# Which ends attract?

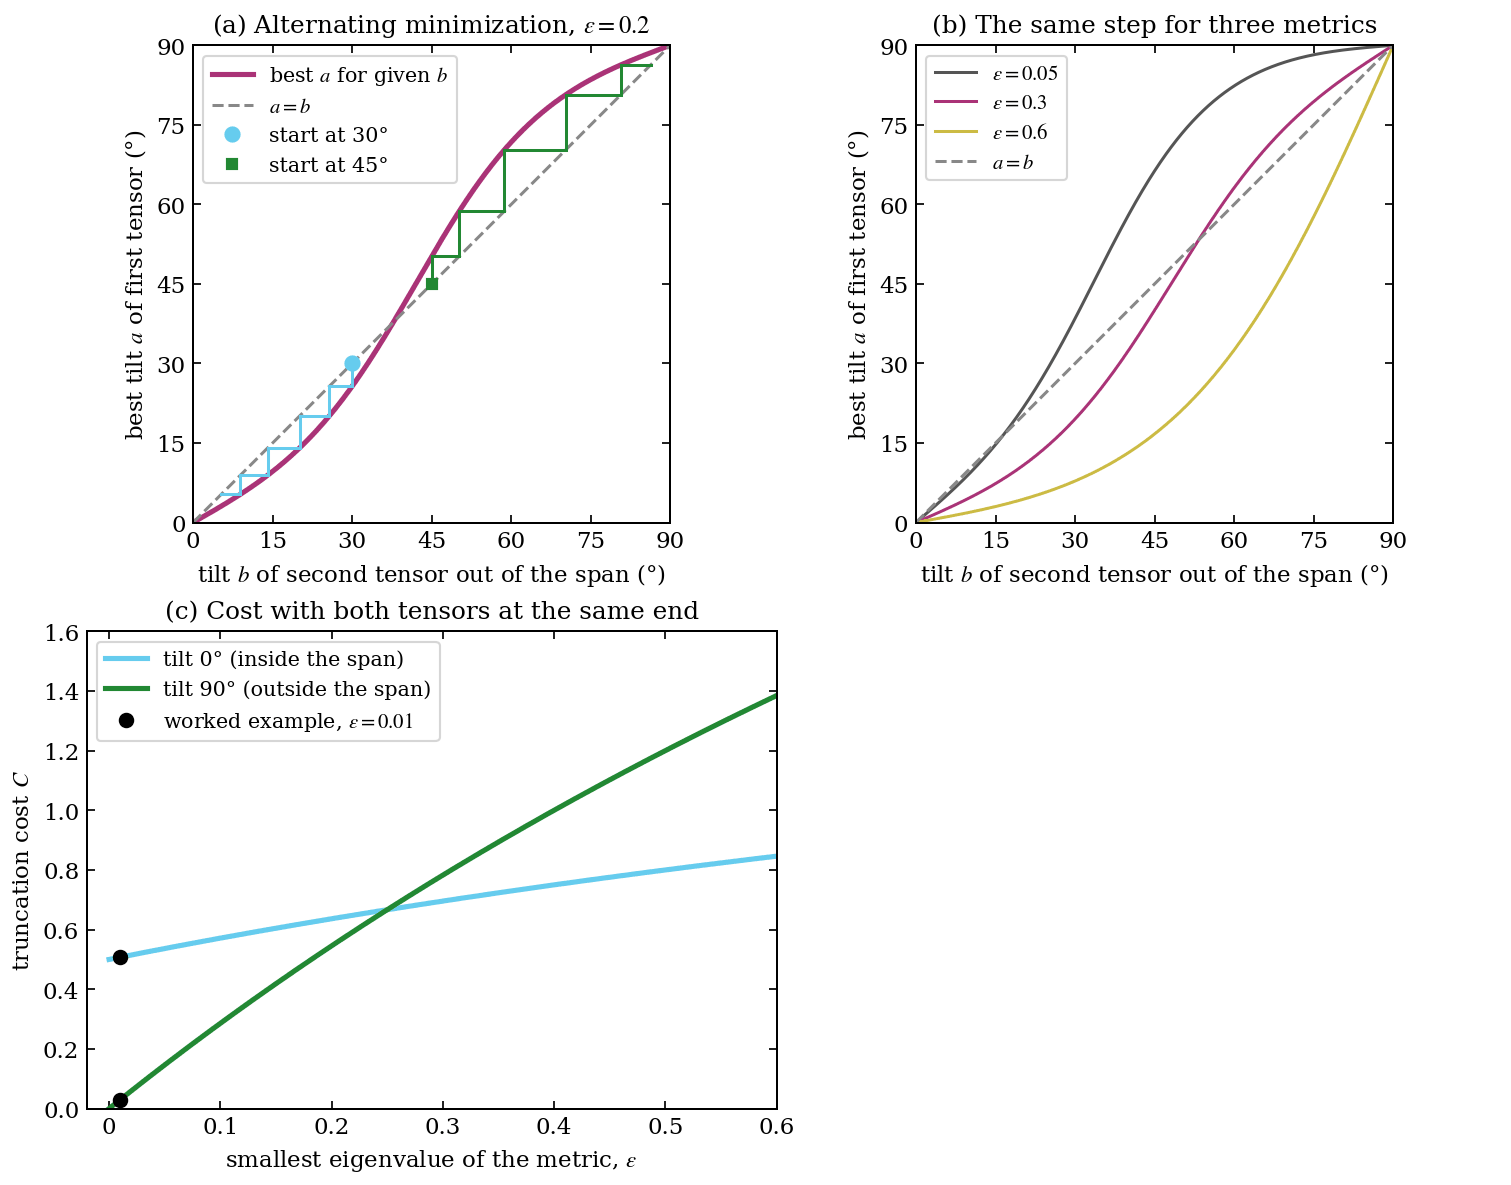

A bond between two tensors of a projected entangled-pair state is cut to a single value. The model metric is constructed: one eigenvalue is $\epsilon$, all others are 1. Tilt measures how far a tensor leaves the span of the original one. The tensors are optimized in turn, each new tilt serving as input for the next step.

**Task.** For each solid curve in (b), decide from its shape whether 0° and 90° attract or repel nearby starts. Then find the run in (a) that is heading for the costlier end.

**Reasoning.** Below the dashed diagonal, a step lowers the tilt; above it, a step raises it. Near 0° all three curves lie below, dark grey only narrowly, so 0° always attracts. Near 90° dark grey and magenta lie above, so 90° attracts too, and their crossing with the diagonal divides the starts. Yellow stays below: a start 15° short of 90° comes back more than 30° short. Here 90° repels.

For (a), read (c) at $\epsilon=0.2$. Green is the cheaper end, so the light blue run is the trapped one, although every step was optimal.

Lowering $\epsilon$ shrinks the trap around 0° but, for the metrics drawn, doesn't remove it. A run started exactly inside the span stays there.